# One-node Gauss–Mehler quadrature for an Al–C collision

**Premises.** Classical, nonrelativistic, elastic collision of two particles. The target is at rest before the collision. The potential $V(r)$ is central, repulsive, decreasing in $r$ and zero at infinity. The impact parameter is $b>0$, the closest approach $r_0$. Angles in formulas are in radians.

With laboratory energy $E$, ion mass $M_1$ and target mass $M_2$, the energy of relative motion is

$$E_c=\frac{M_2}{M_1+M_2}\,E .$$

## General statement

Let $w=1/r$, and let $\varphi$ be the polar angle measured from closest approach. Conservation of energy and angular momentum gives

$$\left(\frac{dw}{d\varphi}\right)^2=\frac{1-V(1/w)/E_c}{b^2}-w^2 .\qquad (1)$$

The right side vanishes at $w=1/r_0$. Integrate from infinity to closest approach with $u=r_0w$; the two halves of the orbit are equal, so

$$\theta=\pi-\frac{2b}{r_0}\int_0^1\frac{g(u)}{\sqrt{1-u^2}}\,du,\qquad
g(u)=\sqrt{\frac{1-u^2}{1-V(r_0/u)/E_c-b^2u^2/r_0^2}} .$$

Put $u=\cos\phi$. The integral becomes $\int_0^{\pi/2}g(\cos\phi)\,d\phi$. The midpoint rule with $m$ panels of width $h=\pi/(2m)$ gives

$$\theta_m=\pi\left[1-\frac{b}{m r_0}\sum_{j=1}^m g(u_j)\right],\qquad u_j=\cos\frac{(2j-1)\pi}{4m}.\qquad (2)$$

**When (2) is exact.** A polynomial in $u^2$ of degree at most $2m-1$ is a combination of $\cos 2k\phi$ with $0\le k\le 2m-1$. The constant is integrated exactly. For $k\ge1$ the integral is zero, and so is the sum:

$$\sum_{j=1}^m\cos\bigl((2j-1)x\bigr)=\frac{\sin 2mx}{2\sin x}=0,\qquad x=\frac{k\pi}{2m}.$$

Hence $\theta_m=\theta$ if $g$ is such a polynomial. For $m=1$ this covers $g=c_0+c_1u^2$.

## Smallest model: inverse square, one node

Take $V=A/r^2$. The condition at closest approach gives

$$r_0^2=b^2+\frac{A}{E_c},\qquad 1-\frac{V(r_0/u)}{E_c}-\frac{b^2u^2}{r_0^2}=1-u^2,\qquad g(u)=1 .$$

One node, $u_1=\cos(\pi/4)$, therefore yields

$$\theta_1=\pi\left(1-\frac{b}{r_0}\right).$$

**Check by the orbit, without quadrature.** Equation (1) becomes $(dw/d\varphi)^2=(1-r_0^2w^2)/b^2$, solved by

$$w=\frac{1}{r_0}\cos\frac{r_0\varphi}{b}.$$

The particle is at infinity when $\varphi=\pm\pi b/(2r_0)$. The asymptotes enclose the angle $\pi b/r_0$, so $\theta=\pi-\pi b/r_0=\theta_1$.

**Numbers.** Al strikes one C atom of SiC at $E=$ 100 keV. The masses are 26.982 amu and 12.011 amu, and the chosen impact parameter is 0.05 Å. The strength $A=$ 50 eV Å² is an assumed model parameter.

- $E_c=$ 30.80 keV
- $r_0=$ 0.06421 Å
- One-node angle: 39.840°
- Orbit angle: 39.840°

These angles belong to the inverse-square model.

## Comparison: a potential that needs more nodes

Keep the masses, $E$ and $b$, but take the unscreened Coulomb potential with nuclear charge numbers $Z_1=$ 13 and $Z_2=$ 6. Define

$$L=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0E_c},\qquad r_0=\frac L2+\sqrt{\frac{L^2}{4}+b^2},\qquad q=\frac{b^2}{r_0^2}.$$

Since $L/r_0=1-q$, the denominator in $g^2$ is $1-(1-q)u-qu^2=(1-u)(1+qu)$. Thus

$$g(u)=\sqrt{\frac{1+u}{1+qu}},\qquad \theta=2\arcsin\frac{1-q}{1+q}=2\arctan\frac{L}{2b}.$$

This $g$ is not a polynomial in $u^2$ for $0<q<1$: its slope at zero is $g'(0)=(1-q)/2\ne0$.

That slope sets the leading error. For $g$ smooth on $[0,1]$, let $G(\phi)=g(\cos\phi)$. Taylor expansion about each panel's midpoint gives

$$\int_0^{\pi/2}G\,d\phi-h\sum_{j=1}^m G(\phi_j)=\frac{h^2}{24}\left[G'\!\left(\tfrac{\pi}{2}\right)-G'(0)\right]+O(h^4).$$

Here $\phi_j=(2j-1)\pi/(4m)$, $G'(\pi/2)=-g'(0)$ and $G'(0)=0$. Therefore

$$\theta_m-\theta=-\frac{\pi^2b\,g'(0)}{48\,r_0m^2}+O(m^{-4}).\qquad (3)$$

For the Coulomb model, $\theta=$ 40.067°.

| $m$ | $\theta_m$ (°) | $\theta_m-\theta$ (°) | leading term of (3) (°) |
|---|---|---|---|
| 1 | 38.161 | −1.91 | −2.10 |
| 2 | 39.554 | −0.513 | −0.526 |
| 4 | 39.936 | −0.131 | −0.131 |

At $m=16$, the ratio of the actual difference to the leading term is 0.99961.

**Result.** Formula (2) gives the inverse-square angle exactly with one node, because $g$ is constant. For the Coulomb potential the same formula is an approximation, with leading error proportional to $1/m^2$.

The quadrature error $\theta_m-\theta$ is plotted against the impact parameter $b$ for Al on C, with $E=$ 100 keV, the masses and the charge numbers held fixed. For the Coulomb potential the error is negative; its magnitude rises to a maximum and then falls as $b$ grows, and it shrinks with each doubling of $m$. The horizontal line at zero marks the inverse-square model, for which one node is exact at every $b$.

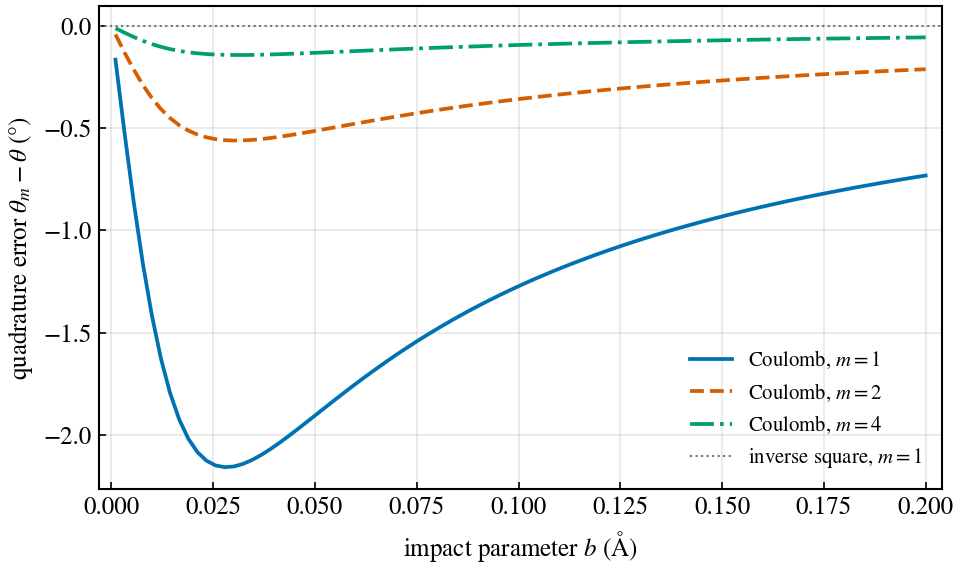

